Notes on the density of states of a tilted cone: what the straight sides contribute

The assumption I want to test is linearity, the premise that energy is strictly proportional to distance from the cone tip along every direction. I measure E from the tip and count states per unit area and energy.

1. The result, and where linearity enters

I take a non-degenerate cone in two dimensions, upper branch, E > 0:

E = ħ(wx kx + wy ky) + ħ√(vx² kx² + vy² ky²).

Rescaling to px = ħvx kx and py = ħvy ky turns the root into p, the length of (px, py). The tilt becomes the vector (wx/vx, wy/vy), with length t. With θ measured from that vector,

E = p u(θ), u = 1 + t cos θ.

For t < 1 the contour of constant energy is closed, at p = E/u. Since d²k = d²p/(ħ² vx vy), the number of states per area below E, counted from the tip, is

N(E) = [1/(4π² ħ² vx vy)] · ½ ∫ p² dθ = [E²/(8π² ħ² vx vy)] ∫ dθ/u²,

with θ running over a full turn. The integral is 2π(1 − t²)^(−3/2), so

g(E) = dN/dE = E/(2π ħ² vx vy) · (1 − t²)^(−3/2).

Linearity enters in one step, p = E/u. It makes contours at different energies scaled copies of each other, hence N ∝ E² and g ∝ E. In three dimensions the same step gives a volume ∝ E³ and

g = E²/(2π² ħ³ vx vy vz) · (1 − t²)^(−2).

Both tilt factors diverge as t → 1, the boundary between type I and type II.

2. Dropping it, in general

I let the sides bend by adding the next power of p:

E = p u(θ) + β(θ) p²,

where β is an inverse energy. Solving for small E gives p = E/u − βE²/u³ + …, so p² = E²/u² − 2βE³/u⁴ + …. Putting this into N and differentiating,

g = [1/(4π² ħ² vx vy)] · [E ∫ dθ/u² − 3E² ∫ β dθ/u⁴ + …].

So the first relative correction is generally linear in E. For a β that does not depend on θ it equals

−3βE (1 + 3t²/2)/(1 − t²)².

At fixed E and β ≠ 0 this coefficient grows without bound as t → 1. The energy window in which the correction stays below a chosen fraction therefore closes as (1 − t²)², and the divergence of the linear result cannot be read as a divergence of the bent cone at fixed energy.

3. Graphene: the linear correction cancels

My model of graphene has one orthogonal orbital per site, equal hopping γ between nearest neighbours at distance d, and site energy zero. Then E = ±γ|f|, where f(k) = Σ exp(ik·δj) and the three vectors δj have length d and directions 2πj/3, j = 0, 1, 2. At the corner K = (0, 4π/(3√3 d)) the three phases are 0, 2π/3 and 4π/3 up to full turns, and f = 0.

I set k = K + q, now measure θ from the x axis, and define r = 3qd/2. Expanding the exponentials to third order in q, the sums over j leave

f = i r e^(iθ) [1 + (i/6) r e^(−3iθ) − r²/18 + …].

With ε = |E|/γ and S = sin 3θ, the squared modulus is

ε² = r² (1 + S r/3 − r²/12 + …).

The leading term is an untilted, isotropic cone with ħv = 3γd/2. The next one is a threefold warping. It corresponds to β = S/(6γ), whose average over θ is zero. With t = 0 the linear correction of section 2 therefore vanishes, and I have to go one order further.

Inverting the series gives

r² = ε² − (S/3) ε³ + (1/12 + S²/6) ε⁴ + ….

The average of S² is 1/2, so the average of r² is ε² + ε⁴/6. Half of the ε⁴ term comes from the isotropic bending and half from the warping at second order: the warping drops out once, not twice.

The opposite corner has |f(−K + q)| = |f(K − q)|, which turns the contour by half a turn and leaves its area unchanged. Two valleys and two spins give the fourfold degeneracy, and

N = E²/(π ħ² v²) · [1 + E²/(6γ²) + …],

g = 2|E|/(π ħ² v²) · [1 + E²/(3γ²) + …].

The first correction is positive, the same for electrons and holes, and quadratic in energy.

4. How large it is

I assume γ = 3 eV and d = 0.14 nm as round model parameters. They give ħv = 0.630 eV nm. The relative correction itself needs only γ.

|E| (eV) | linear g (eV⁻¹ nm⁻²) | first correction (%)
0.1 | 0.160 | 0.0370
0.3 | 0.481 | 0.333
1 | 1.60 | 3.70

The first correction reaches 1 percent at |E| = γ√(3/100) = 0.520 eV.

The Fermi energy at a set electron density moves less. At zero temperature, with n electrons per area above the tip, the linear cone gives E₀ = ħv√(πn). Inverting N to the next order,

E_F = E₀ [1 − E₀²/(12γ²) + …].

For n = 10¹³ cm⁻² I get E₀ = 0.353 eV and a downward shift of 0.408 meV. The shift is downward because the bent cone holds more states below a given energy.

5. A check without the expansion

I can count the states of the same lattice model directly. Apart from a phase, f = 1 + 2 cos X · e^(−iY), with X = √3 ky d/2 and Y = 3kx d/2, and a full period of X and Y covers the Brillouin zone twice, uniformly. Writing c = 2|cos X| and letting η be the distance of Y from the angle where the two terms oppose each other,

|f|² = (1 − c)² + 4c sin²(η/2).

For ε < 1 I substitute c = 1 + ε sin φ. The fraction of the zone with |f| < ε is then

P(ε) = (4/π²) ∫ arcsin[ε cos φ/(2√c)] · ε cos φ/√(4 − c²) dφ, φ from −π/2 to π/2.

The linear cones alone give P = ε²/(√3 π). At |E| = 1 eV the direct count exceeds that by 1.93 %, against 1.85 % from the first correction to N. So the ε⁴ term in the count supplies more than nine tenths of the excess at this energy, and the two agree on its sign.

The two curves nearly coincide at low energy and separate as |E| grows, with the direct count above the first correction. Both show the relative excess of N over the linear cones, for γ = 3 eV.

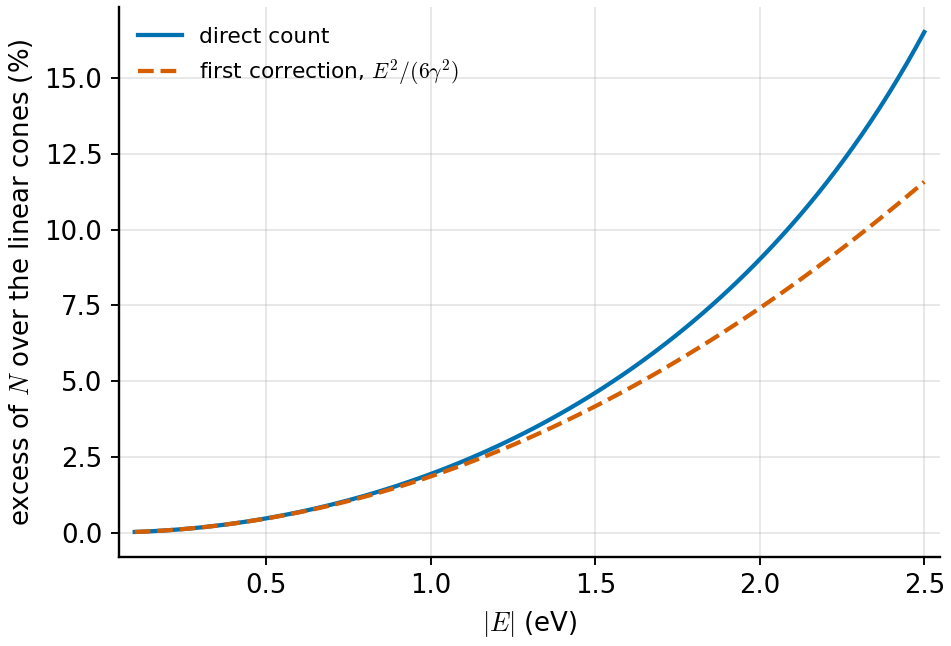

For this model, then, replacing the straight sides by the true band changes the fourfold-degenerate density of states by the factor 1 + E²/(3γ²) to first non-vanishing order.